# Threshold of a body-biased recessed channel

## Problem

The access transistor of a memory cell has its gate in a trench. The bottom of the trench is modelled as part of a long circular cylinder. From the axis outwards lie the gate, an oxide of thickness $t_{ox}$, and a uniformly doped p-type semiconductor. The oxide–semiconductor interface, where the electron channel forms, has radius $r_0$.

**Data of the exercise**

- interface radius $r_0$: 60 nm
- oxide thickness $t_{ox}$: 5 nm
- acceptor density $N$: 10¹⁸ cm⁻³
- source-to-body reverse bias $V_{SB}$: first 0 V, then 0.8 V

**Assumed parameters of the model**

- relative permittivity of the semiconductor: 12
- relative permittivity of the oxide: 4
- surface band bending at threshold for $V_{SB}=0$, called $\psi_{inv}$: 1.0 V
- flat-band voltage $V_{FB}$: −0.9 V

**Tasks**

1. Derive the threshold voltage to first order in $1/r_0$.
2. Evaluate it at both body biases and compare it with that of a planar channel.
3. Find how much of the body-bias shift comes from curvature.
4. Compare the first-order result with the full cylindrical solution at radii of 40 nm, 60 nm and 100 nm.

## Premises and conventions

The fields are radial, so the ends of the arc, the source and the drain do not enter. The semiconductor is fully depleted of holes out to a sharp edge and neutral beyond it. The oxide contains no charge, the gate is an equipotential, and the electron charge at threshold is left out of the charge balance.

The potential $\phi$ is zero in the neutral body. Its value at the interface is $\psi$. The reverse bias raises the source by $V_{SB}$ above the body, and threshold is defined by

$$\psi=\psi_{inv}+V_{SB}.$$

The gate-to-body voltage is $V_{FB}+\psi+V_{ox}$, where $V_{ox}$ is the potential drop from gate to interface. The threshold $V_T$ is measured from the source, so $V_{SB}$ is subtracted:

$$V_T=V_{FB}+\psi_{inv}+V_{ox}.$$

The body bias therefore acts on $V_T$ through $V_{ox}$, which is the depletion-charge term. For a planar channel this term is

$$V_{ox}^{pl}=\frac{qNW_d\,t_{ox}}{\varepsilon_{ox}},\qquad W_d=\sqrt{\frac{2\varepsilon_s\psi}{qN}}.$$

Here $q$ is the positive elementary charge, and $\varepsilon_s$ and $\varepsilon_{ox}$ are absolute permittivities.

## Solution

### Step 1: the depletion edge

> **Predict.** Keep $\psi$ and $N$ fixed and bend the interface around the gate. Does the depletion region become deeper or shallower than $W_d$?

Let the depletion region end at $R=r_0+w$. Poisson's equation for the acceptor charge density $-qN$ is

$$\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=\frac{qN}{\varepsilon_s}.$$

The field vanishes at $R$, so one integration gives

$$\frac{d\phi}{dr}=-\frac{qN}{2\varepsilon_s}\,\frac{R^2-r^2}{r}.$$

With $\phi(R)=0$, a second integration from $r_0$ to $R$ gives

$$\psi=\frac{qN}{2\varepsilon_s}\left[R^2\ln\frac{R}{r_0}-\frac{R^2-r_0^2}{2}\right].$$

Define the dimensionless depths $x=w/r_0$ and $y=W_d/r_0$. Since $\psi=qNW_d^2/(2\varepsilon_s)$, the condition becomes

$$y^2=(1+x)^2\ln(1+x)-x-\frac{x^2}{2}.$$

Expansion of the logarithm cancels the linear terms and leaves

$$y^2=x^2+\frac{x^3}{3}-\frac{x^4}{12}+O(x^5).$$

To invert this, put $x=y+ay^2+by^3+\dots$ and match powers of $y$:

- order $y^3$: $2a+\frac13=0$, so $a=-\frac16$;
- order $y^4$: $a^2+2b+a-\frac1{12}=0$, so $b=\frac19$.

The first correction to the depth is therefore

$$w=W_d\left(1-\frac{W_d}{6r_0}+\dots\right).$$

**Answer.** To first order the depletion region is shallower. Each outer shell has a larger circumference and carries more charge, so less depth supports the same band bending.

### Step 2: the charge seen by the interface

> **Predict.** The region is shallower. Is the depletion charge per unit interface area then smaller than $qNW_d$?

Per unit length of the full cylinder, the depleted area is $\pi(R^2-r_0^2)$ and the interface area is $2\pi r_0$. The charge magnitude per unit interface area is

$$Q=qN\,\frac{R^2-r_0^2}{2r_0}=qNw\left(1+\frac{w}{2r_0}\right).$$

The same ratio holds for an arc, because both areas scale with its angle. Substitution of the series for $x$ gives

$$\frac{Q}{qNW_d}=\frac{x+x^2/2}{y}=1+\frac y3-\frac{y^2}{18}+O(y^3).$$

**Answer.** The charge is larger to first order. The spreading of the shells contributes $+W_d/(2r_0)$, the reduced depth contributes $-W_d/(6r_0)$, and their sum is $+W_d/(3r_0)$.

### Step 3: the drop across the oxide

> **Predict.** The gate lies on the inner side of the oxide. Is the field at the gate stronger or weaker than at the semiconductor interface?

At threshold the positive gate charge balances the negative depletion charge. The oxide is free of charge, so Gauss's law keeps the product of radius and field constant:

$$\varepsilon_{ox}\,rE(r)=r_0Q.$$

The field points outwards and grows towards the gate. Its integral over the oxide is

$$V_{ox}=\int_{r_0-t_{ox}}^{r_0}\frac{r_0Q}{\varepsilon_{ox}r}\,dr=\frac{r_0Q}{\varepsilon_{ox}}\ln\frac{r_0}{r_0-t_{ox}}.$$

With $t=t_{ox}/r_0<1$, this becomes

$$V_{ox}=\frac{Qt_{ox}}{\varepsilon_{ox}}\left(1+\frac t2+\frac{t^2}{3}+\dots\right).$$

**Answer.** The field is stronger at the gate. This raises the drop by the relative amount $t_{ox}/(2r_0)$ to first order.

### Step 4: the threshold formula

> **Predict.** Multiply the charge factor by the oxide factor. Which terms survive at first order in $1/r_0$?

The product of the two small corrections is of second order. What remains is

$$\boxed{V_T\simeq V_{FB}+\psi_{inv}+\frac{qNW_dt_{ox}}{\varepsilon_{ox}}\,f,\qquad f=1+\frac{W_d}{3r_0}+\frac{t_{ox}}{2r_0}}$$

The factor $f$ multiplies the depletion-charge term and leaves $V_{FB}+\psi_{inv}$ unchanged. With all other parameters fixed, $f$ grows as $r_0$ shrinks, so a sharper recess bottom has a higher first-order threshold.

### Step 5: numbers at both body biases

The permittivity of the semiconductor is

$\varepsilon_s$ = 12 × 8.854 × 10⁻¹⁴ C V⁻¹ cm⁻¹ = 1.063 × 10⁻¹² C V⁻¹ cm⁻¹.

The oxide capacitance per unit area in the planar reference is

$\varepsilon_{ox}/t_{ox}$ = 3.542 × 10⁻¹³ C V⁻¹ cm⁻¹ / (5.00 × 10⁻⁷ cm) = 7.083 × 10⁻⁷ C V⁻¹ cm⁻².

With body bias the total band bending is

$\psi$ = 1.0 V + 0.8 V = 1.80 V.

The planar depletion width follows from the square root:

$W_d$ = [2 × 1.063 × 10⁻¹² C V⁻¹ cm⁻¹ × 1.80 V / (1.602 × 10⁻¹⁹ C × 10¹⁸ cm⁻³)]$^{1/2}$ = 4.886 × 10⁻⁶ cm = 48.9 nm.

The units under the root are cm⁻¹ divided by cm⁻³, which is cm². The planar charge per unit area is

$qNW_d$ = 1.602 × 10⁻¹⁹ C × 10¹⁸ cm⁻³ × 4.886 × 10⁻⁶ cm = 7.828 × 10⁻⁷ C cm⁻².

Division by the capacitance gives the planar oxide drop:

$V_{ox}^{pl}$ = 7.828 × 10⁻⁷ C cm⁻² / (7.083 × 10⁻⁷ C V⁻¹ cm⁻²) = 1.105 V.

The curvature factor is

$f$ = 1 + 48.9 nm / (3 × 60 nm) + 5 nm / (2 × 60 nm) = 1 + 0.271 + 0.0417 = 1.313.

The threshold with body bias is then

$V_T$ = −0.9 V + 1.0 V + 1.105 V × 1.313 = 1.55 V.

The same steps with $\psi=\psi_{inv}$ give the column for zero body bias.

| Quantity | $V_{SB}$ = 0 V | $V_{SB}$ = 0.8 V |
|---|---:|---:|
| $W_d$ (nm) | 36.4 | 48.9 |
| Planar oxide drop (V) | 0.824 | 1.11 |
| Curvature factor $f$ | 1.24 | 1.31 |
| Planar threshold (V) | 0.924 | 1.21 |
| Recessed threshold, first order (V) | 1.12 | 1.55 |

Body bias acts twice on the recessed channel: it enlarges the planar charge and, through the larger $W_d$, the factor that multiplies it.

### Step 6: the curvature part of the body-bias shift

> **Predict.** Suppose that $N$ were doubled at fixed $\psi_{inv}$, $V_{SB}$ and $r_0$. Would the voltage added by the term $W_d/(3r_0)$ double as well?

Multiply that term by the planar oxide drop and insert $qNW_d^2=2\varepsilon_s\psi$:

$$\frac{qNW_dt_{ox}}{\varepsilon_{ox}}\,\frac{W_d}{3r_0}=\frac{2\varepsilon_s t_{ox}}{3\varepsilon_{ox}r_0}\,\psi.$$

**Answer.** The added voltage stays the same, because the doping has cancelled. It is linear in the band bending, whereas the planar drop grows as $\sqrt\psi$.

When the body bias rises from 0 to $V_{SB}$, the curvature adds to the planar shift $\Delta V_{ox}^{pl}$ the amount

$$\Delta V_{curv}=\frac{2\varepsilon_s t_{ox}}{3\varepsilon_{ox}r_0}V_{SB}+\frac{t_{ox}}{2r_0}\Delta V_{ox}^{pl}.$$

The first part is

2 × 12 × 5 nm × 0.8 V / (3 × 4 × 60 nm) = 0.133 V.

The second part is

5 nm × 0.281 V / (2 × 60 nm) = 0.0117 V.

The planar shift is 0.281 V. The shift of the recessed channel is 0.426 V, of which 0.145 V comes from curvature. In this model the depletion part of the curvature contribution exceeds the oxide part.

### Step 7: comparison with the full cylindrical solution

> **Predict.** The enlarged $W_d$ makes $y$ larger. Will the first-order formula lie above or below the full solution for the data given?

The next terms of the product of the charge and oxide factors are

$$-\frac{y^2}{18}+\frac{yt}{6}+\frac{t^2}{3}.$$

For $r_0$ = 60 nm and the applied body bias, their sum is −0.0232. Its negative sign suggests that the first-order value lies above the full one. The full solution tests this without an expansion.

Set $s=(R/r_0)^2$. The potential condition of Step 1 becomes

$$s\ln s-s+1=2y^2,\qquad s>1.$$

The left side starts from zero at $s=1$ and has the positive derivative $\ln s$ for $s>1$. It grows without bound, so there is one root. The full factor on the planar oxide drop is

$$f_{full}=\frac{s-1}{2y}\left[-\frac{\ln(1-t)}{t}\right].$$

For $r_0$ = 60 nm, $y$ = 0.8143 and the root is $s$ = 3.028. The depletion depth is $w=r_0(\sqrt s-1)$ = 44.4 nm, which is less than the planar 48.9 nm.

All rows below use $V_{SB}$ = 0.8 V.

| $r_0$ (nm) | $f$ | $f_{full}$ | $V_T$, first order (V) | $V_T$, full (V) |
|---:|---:|---:|---:|---:|
| 40 | 1.470 | 1.447 | 1.724 | 1.699 |
| 60 | 1.313 | 1.300 | 1.551 | 1.537 |
| 100 | 1.188 | 1.182 | 1.413 | 1.406 |

**Answer.** The first-order factor lies above the full factor at all three radii. Both thresholds rise as the radius falls. At 60 nm the first-order threshold exceeds the full one by 0.015 V.

How does the error of the first-order threshold change as the recess bottom becomes sharper? Both thresholds are plotted against $r_0$ for $V_{SB}$ = 0.8 V, $t_{ox}$ = 5 nm and $N$ = 10¹⁸ cm⁻³, with the other model parameters unchanged and the planar threshold as a horizontal line. Towards small radii the two curves rise ever further above the planar value and the gap between them widens, but it stays small compared with the rise itself.

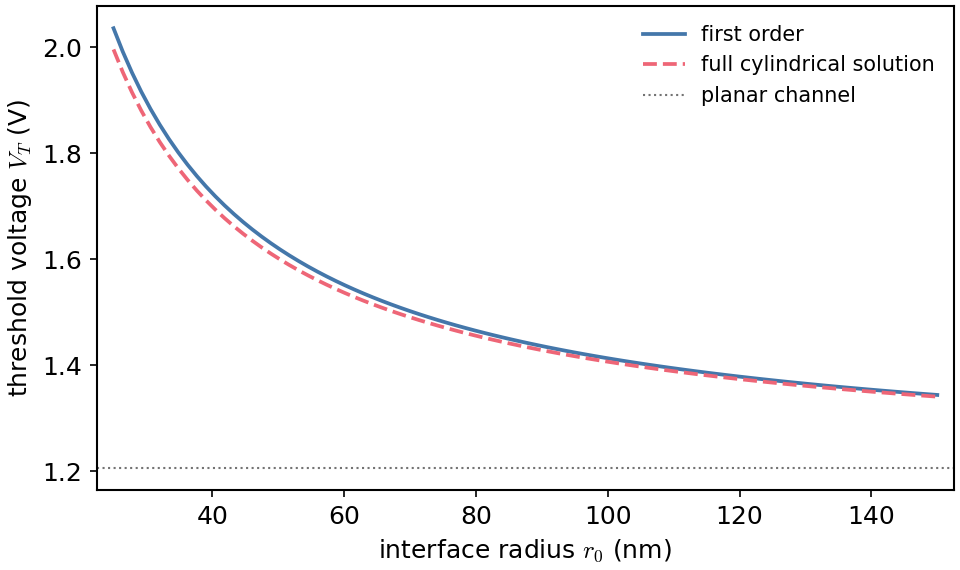

## Result

For the model recess with $r_0$ = 60 nm and $V_{SB}$ = 0.8 V, the first-order threshold is **1.55 V**, against 1.21 V for the planar channel. Curvature raises the threshold by 0.346 V at this body bias and by 0.201 V at zero body bias.